\section*{Two pass fractions, two fault rates}

A via chain is a series path of vias and metal lines, and one open anywhere breaks it. Its pass fraction therefore mixes two causes of failure. This guide separates them with a second chain of different layout. At each \textbf{Predict} line, cover what follows and write down your answer first.

Chain $i$, with $i=1,2$, has $n_i>0$ vias and metal length $L_i>0$. It passes with probability $Y_i$, where $0<Y_i<1$. Let $v$ be the mean number of opens per via and $w$ the mean number of metal opens per unit length. Both chains share the same $v$ and $w$. With the natural logarithm, define
\begin{equation}
m_i=-\ln Y_i .
\label{eq:m}
\end{equation}
The result to be derived is
\begin{equation}
v=\frac{L_2m_1-L_1m_2}{n_1L_2-n_2L_1},\qquad
w=\frac{n_1m_2-n_2m_1}{n_1L_2-n_2L_1},
\label{eq:result}
\end{equation}
and it holds if and only if the rates can be separated at all, which requires
\begin{equation}
\frac{n_1}{L_1}\neq\frac{n_2}{L_2}.
\label{eq:condition}
\end{equation}

The first route counts faults and inverts a matrix. The second uses survival probabilities and compares imagined assemblies with equal metal content.

\section*{First route: count the faults}

\subsection*{Step 1. From defects to metal opens}

Take a straight line of width $b$ and a disc of missing metal with diameter $x$. The disc opens the line when it spans the full width.

\textbf{Predict.} How far from the centreline may the centre of the disc lie?

If the offset is $d$, the disc reaches from $d-x/2$ to $d+x/2$ across the line. This interval must contain the interval from $-b/2$ to $b/2$, so $|d|\le (x-b)/2$. The fatal centres fill a band of width $x-b$ when $x>b$, and there are none when $x<b$. For a chain of length $L_i$ the critical area is
\begin{equation}
A_i(x)=L_i\,(x-b),\qquad x\ge b .
\label{eq:area}
\end{equation}
This expression takes the bands of neighbouring lines as disjoint and assigns no extra area to corners and ends. The bands are disjoint if the largest diameter $X$ satisfies $X-b\le$ the spacing of the centrelines.

Let $D(x)\,dx$ be the mean number of defects per unit area with diameters between $x$ and $x+dx$. On a test area $S$ that contains all the bands, the total number $k$ of defects follows a Poisson distribution with mean
\begin{equation}
\mu=S\int_0^X D(x)\,dx .
\end{equation}
Their centres are independent and uniform over $S$, and their diameters are independent with probability density $S\,D(x)/\mu$. The probability that one defect opens the metal of chain $i$ is then
\begin{equation}
p_i=\int_b^X\frac{S\,D(x)}{\mu}\,\frac{L_i(x-b)}{S}\,dx
=\frac{L_i w}{\mu},\qquad
w=\int_b^X (x-b)D(x)\,dx .
\label{eq:w}
\end{equation}

\textbf{Predict.} The metal survives if none of the $k$ defects opens it. What happens when this probability is averaged over $k$?

The average is an exponential series:
\begin{equation}
\sum_{k=0}^{\infty}e^{-\mu}\frac{\mu^k}{k!}(1-p_i)^k
=e^{-\mu}e^{\mu(1-p_i)}=e^{-\mu p_i}=e^{-L_iw}.
\label{eq:thin}
\end{equation}
The area $S$ has cancelled, so the two chains may occupy different test areas.

The line width has not cancelled. For $D(x)=K/x^3$ between $b$ and $X$, with $K$ a dimensionless constant,
\begin{equation}
w=K\int_b^X\frac{x-b}{x^3}\,dx
=\frac{K}{2b}\left(1-\frac{b}{X}\right)^2 .
\label{eq:cube}
\end{equation}
With $K$ and $X$ fixed, a larger $b$ below $X$ lowers both factors that contain it. Two chains with different line widths would thus have different $w$ in this model. The common $w$ in equation~\eqref{eq:result} is secured here by giving both chains the same line width and the same defect distribution.

\subsection*{Step 2. Add the vias}

Let each via carry a Poisson number of opens with mean $v$, independent of the other vias and of the metal. A sum of independent Poisson counts is a Poisson count whose mean is the sum of the means. The vias of chain $i$ contribute the mean $n_iv$, and the probability that they have no open is $e^{-n_iv}$.

\textbf{Predict.} Which combination of $v$ and $w$ does the logarithm of the yield measure?

The chain passes if its vias and its metal both have no open. Multiplying the two independent probabilities gives
\begin{equation}
Y_i=e^{-n_iv}e^{-L_iw},\qquad
m_i=n_iv+L_iw .
\label{eq:linear}
\end{equation}

\subsection*{Step 3. Invert the layout matrix}

The two chains give
\begin{equation}
\begin{pmatrix} n_1&L_1\\ n_2&L_2\end{pmatrix}
\begin{pmatrix}v\\w\end{pmatrix}
=\begin{pmatrix}m_1\\m_2\end{pmatrix},\qquad
\Delta=n_1L_2-n_2L_1 ,
\label{eq:matrix}
\end{equation}
where $\Delta$ is the determinant of the layout matrix.

\textbf{Predict.} Which entries of the inverse multiply $m_1$ and $m_2$ in the expression for $v$?

For $\Delta\ne0$,
\begin{equation}
\begin{pmatrix}v\\w\end{pmatrix}
=\frac1\Delta
\begin{pmatrix}L_2&-L_1\\-n_2&n_1\end{pmatrix}
\begin{pmatrix}m_1\\m_2\end{pmatrix}.
\label{eq:inverse}
\end{equation}
The two rows are the two formulas in equation~\eqref{eq:result}.

Dividing $\Delta$ by the positive product $L_1L_2$ gives
\begin{equation}
\frac{\Delta}{L_1L_2}=\frac{n_1}{L_1}-\frac{n_2}{L_2}.
\label{eq:ratio}
\end{equation}
The determinant vanishes exactly when the via-to-length ratios agree. In that case $n_2=\lambda n_1$ and $L_2=\lambda L_1$ for some $\lambda>0$, and equation~\eqref{eq:linear} gives $m_2=\lambda m_1$ for every pair of rates. The second chain repeats the equation of the first, and one equation does not fix two rates. This completes the first route.

\section*{Second route: compare assemblies with equal metal}

\subsection*{Step 1. Write the yield as a product of survivals}

Start again, without defect counts. Let both lengths be whole multiples of a grid length $g$, so that $L_i=N_ig$ with integer $N_i$. Each via survives with probability $s$ and each metal segment of length $g$ with probability $r$, where $0<s\le1$ and $0<r\le1$. An open is assigned to the one segment that contains its centre. All elements survive independently, so
\begin{equation}
Y_i=s^{n_i}r^{N_i}.
\label{eq:survival}
\end{equation}
On this route the rates are defined by
\begin{equation}
v=-\ln s,\qquad w=-\frac{\ln r}{g}.
\label{eq:hazard}
\end{equation}

\subsection*{Step 2. Make the metal equal}

Imagine assembly $A$, made of independent copies of chain 1 in series, and assembly $B$, made in the same way from chain 2.

\textbf{Predict.} How many copies should each assembly have for the metal contents to match?

Use $N_2$ copies of chain 1 and $N_1$ copies of chain 2. Both assemblies then contain $N_1N_2$ metal segments. Assembly $A$ has $n_1N_2$ vias, and assembly $B$ has $n_2N_1$. Their pass probabilities are
\begin{equation}
Y_1^{N_2}=s^{n_1N_2}r^{N_1N_2},\qquad
Y_2^{N_1}=s^{n_2N_1}r^{N_1N_2}.
\label{eq:assemblies}
\end{equation}

\textbf{Predict.} What is left when you divide the first by the second?

The metal factor cancels:
\begin{equation}
\frac{Y_1^{N_2}}{Y_2^{N_1}}=s^{\,n_1N_2-n_2N_1}.
\label{eq:cancel}
\end{equation}
The surplus vias of one assembly over the other account for the whole ratio. Taking minus the logarithm gives
\begin{equation}
N_2m_1-N_1m_2=(n_1N_2-n_2N_1)\,v .
\end{equation}
If the bracket is not zero, divide by it and multiply numerator and denominator by $g$. The outcome is the formula for $v$ in equation~\eqref{eq:result}.

\subsection*{Step 3. Make the vias equal}

\textbf{Predict.} Which numbers of copies isolate the metal?

Take $n_2$ copies of chain 1 and $n_1$ copies of chain 2. Each assembly has $n_1n_2$ vias, and the via factor cancels:
\begin{equation}
\frac{Y_1^{n_2}}{Y_2^{n_1}}=r^{\,n_2N_1-n_1N_2}.
\end{equation}
Minus the logarithm, with $-\ln r=gw$, is
\begin{equation}
n_2m_1-n_1m_2=(n_2N_1-n_1N_2)\,g\,w=(n_2L_1-n_1L_2)\,w .
\end{equation}
Changing the sign of both sides and dividing gives the formula for $w$ in equation~\eqref{eq:result}.

\subsection*{Step 4. See why equal ratios defeat the method}

If $n_1/L_1=n_2/L_2$, then $n_1N_2=n_2N_1$. Assemblies $A$ and $B$ have the same numbers of vias and of segments, so they pass with the same probability for every $s$ and $r$.

\textbf{Predict.} Can you change $s$ and $r$ together without changing either yield?

Choose a number $t>0$ and replace
\begin{equation}
s\to s\,t^{N_1},\qquad r\to r\,t^{-n_1}.
\label{eq:trade}
\end{equation}
The yield of chain 1 is multiplied by $t^{N_1n_1-n_1N_1}=1$, and that of chain 2 by $t^{N_1n_2-n_1N_2}=1$. For $s<1$ and $r<1$, a value of $t$ close enough to 1 keeps both probabilities below 1. Different via and metal rates then produce the same two yields, so no calculation can recover them from the yields. This completes the second route.

\section*{What each route assumes}

\textbf{Both routes} assume that a chain passes if and only if it has no open, that via and metal failures are independent, that opens scale with via count and length, and that the two chains share the same rates.

\textbf{The first route} also assumes Poisson counts, uniformly placed discs and disjoint critical bands. In return, $v$ is a mean number of opens per via, and $w$ is tied to defect size and line width by equation~\eqref{eq:w}.

\textbf{The second route} also assumes a common length grid and independent survival of its segments. It needs no distribution for the number of opens in an element. Its $v$ is minus the logarithm of a survival probability.

\textbf{Predict.} When do the two meanings of $v$ coincide?

If a via has a Poisson number of opens with mean $v$, it survives with probability $s=e^{-v}$, and the two definitions agree. In either case the probability that a via is open is $1-e^{-v}$.

Shared rates do not allow for chip-to-chip variation. Suppose that both rates are multiplied by $1+\delta$ on half of the chips and by $1-\delta$ on the other half, with $0<\delta<1$. If $m_i$ now denotes $n_iv+L_iw$ at the mean rates, the average yield is
\begin{equation}
\overline{Y}_i=\tfrac12\left[e^{-(1+\delta)m_i}+e^{-(1-\delta)m_i}\right]
=e^{-m_i}\cosh(\delta m_i).
\label{eq:cluster}
\end{equation}
Hence $-\ln\overline{Y}_i=m_i-\ln\cosh(\delta m_i)$. The last term is not linear in $m_i$, so the logarithm of the average yield is no longer a sum of a via part and a metal part.

\section*{Work it through for two copper chains}

Consider a model of two Cu dual-damascene chains with equal line width. The layouts and pass fractions below are given data of the exercise, and the rates that follow belong to this model.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Chain 1 & Chain 2\\
\hline
Vias $n_i$ & 100000 & 10000\\
Metal length $L_i$ (mm) & 50 & 200\\
Pass fraction $Y_i$ & 0.88 & 0.90\\
$m_i=-\ln Y_i$ & 0.1278 & 0.1054\\
\hline
\end{tabular}
\end{center}

\textbf{Predict.} If you blamed every failure of chain 1 on its vias, would your via rate be too high or too low?

Equation~\eqref{eq:linear} gives
\begin{equation}
\frac{m_1}{n_1}=v+\frac{L_1}{n_1}w ,
\end{equation}
which exceeds $v$ whenever $w>0$. The one-chain figure is 1.28 opens per million vias. The two-chain formula gives $v$ as 1.04 opens per million vias and $w$ as 0.475 opens per metre.

Check that the data allow rates that are not negative. For $\Delta>0$, the numerators in equation~\eqref{eq:result} require
\begin{equation}
\frac{L_1}{L_2}\le\frac{m_1}{m_2}\le\frac{n_1}{n_2}.
\label{eq:window}
\end{equation}
Here the three ratios are 0.250, 1.21 and 10, in the required order.

Now test the effect of chip-to-chip variation. Keep the rates just found as mean rates and take an assumed $\delta$ of 0.5. Putting the logarithms of the average yields from equation~\eqref{eq:cluster} into the formula for $v$ returns 1.02 opens per million vias, which is below the mean rate put in.

\section*{Choose the layouts with sampling error in mind}

Let $T$ chips of each chain be tested, with independent outcomes. The observed pass fraction has variance $Y_i(1-Y_i)/T$. To first order, an error $\delta Y_i$ shifts $m_i$ by $-\delta Y_i/Y_i$, so
\begin{equation}
\operatorname{Var}(m_i)=\frac{1-Y_i}{T\,Y_i}.
\label{eq:var}
\end{equation}

\textbf{Predict.} The formula for $v$ subtracts $L_1m_2$. Do the variances subtract as well?

They add, because the errors of the two chains are independent and their coefficients enter squared:
\begin{equation}
\sigma_v=\frac{1}{|\Delta|}
\sqrt{L_2^2\,\frac{1-Y_1}{T\,Y_1}+L_1^2\,\frac{1-Y_2}{T\,Y_2}} .
\label{eq:sigma}
\end{equation}
With 1000 chips of each chain, $\sigma_v$ is 0.123 opens per million vias, which is smaller than $v$.

Now shorten the metal of chain 2 to 6 mm and keep its via count. The ratio $n_2/L_2$ becomes 1667 vias per millimetre, against 2000 for chain 1.

\textbf{Predict.} The new chain 2 passes more often. Does that make the separation better?

At the same rates its yield rises to 0.987, but $\Delta$ falls from 19500 m to 100 m. Equation~\eqref{eq:sigma} now gives 1.96 opens per million vias, which is larger than $v$ itself. The ratios still differ, so the formula still has a solution, but to first order its standard error exceeds the rate sought.

Could testing more chips make up for the short metal of chain 2? The plot shows $\sigma_v$ from equation~\eqref{eq:sigma} against $L_2$, from the shortened chain at the left end to the original at the right, for 1000 chips of each chain and for 100 times as many, with the rates, both via counts and $L_1$ held fixed. The larger sample brings the error of the shortened layout below $v$, but it still lies above the error that the original layout reaches with the smaller sample.

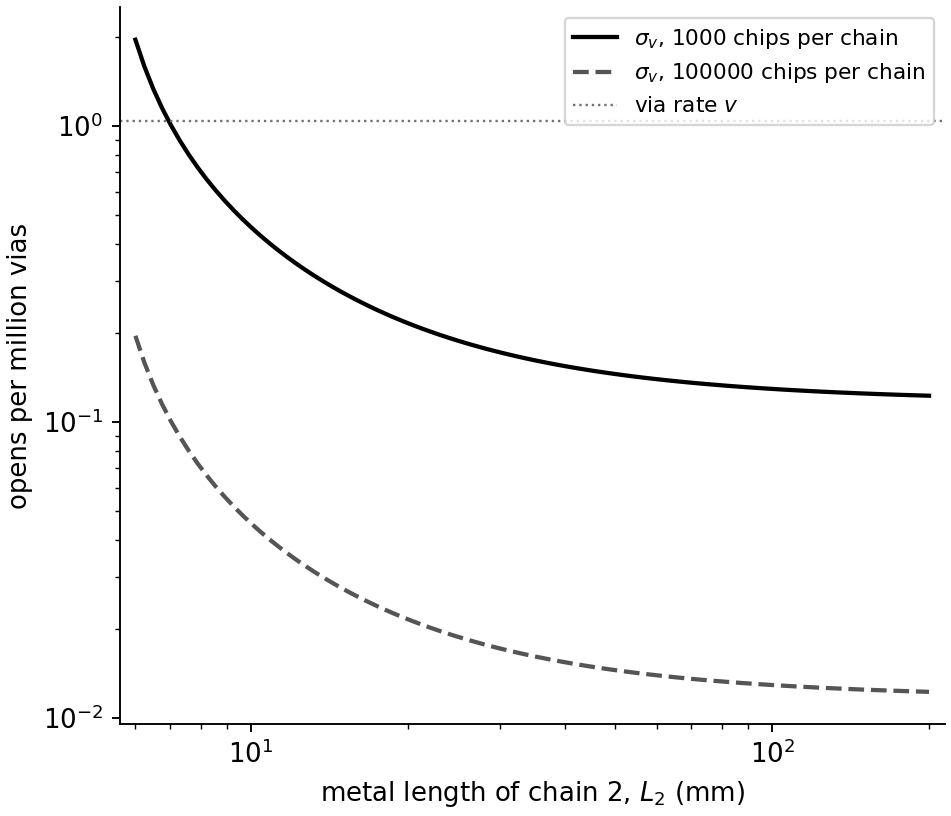

\section*{Check yourself}

\textbf{Question 1.} A third chain of the same line width has 50000 vias and 100 mm of metal. What yield do the rates from the first pair predict?

\textbf{Answer.} Put $n_3$ and $L_3$ into $Y_3=e^{-(n_3v+L_3w)}$. The prediction is 0.905. Under the shared premises a third yield adds no unknown, so it tests the model.

\textbf{Question 2.} Chain 2 is replaced by two copies of chain 1 in series. What can be learned about $v$?

\textbf{Answer.} Now $n_2=2n_1$ and $L_2=2L_1$, so $\Delta=0$ and $Y_2=Y_1^2$. The pair tests whether the failures of the copies are independent, but it leaves $v$ and $w$ unseparated.

\textbf{Question 3.} Chain 2 is replaced by a plain metal line of length $L_2$ with no vias. What becomes of the formula?

\textbf{Answer.} Setting $n_2=0$ in equation~\eqref{eq:linear} gives $w=m_2/L_2$. Chain 1 then yields
\begin{equation}
v=\frac{1}{n_1}\left(m_1-\frac{L_1}{L_2}m_2\right),
\end{equation}
which is equation~\eqref{eq:result} at $n_2=0$. The plain line measures the metal rate, and its logarithm, scaled to length $L_1$, is subtracted from that of the via chain.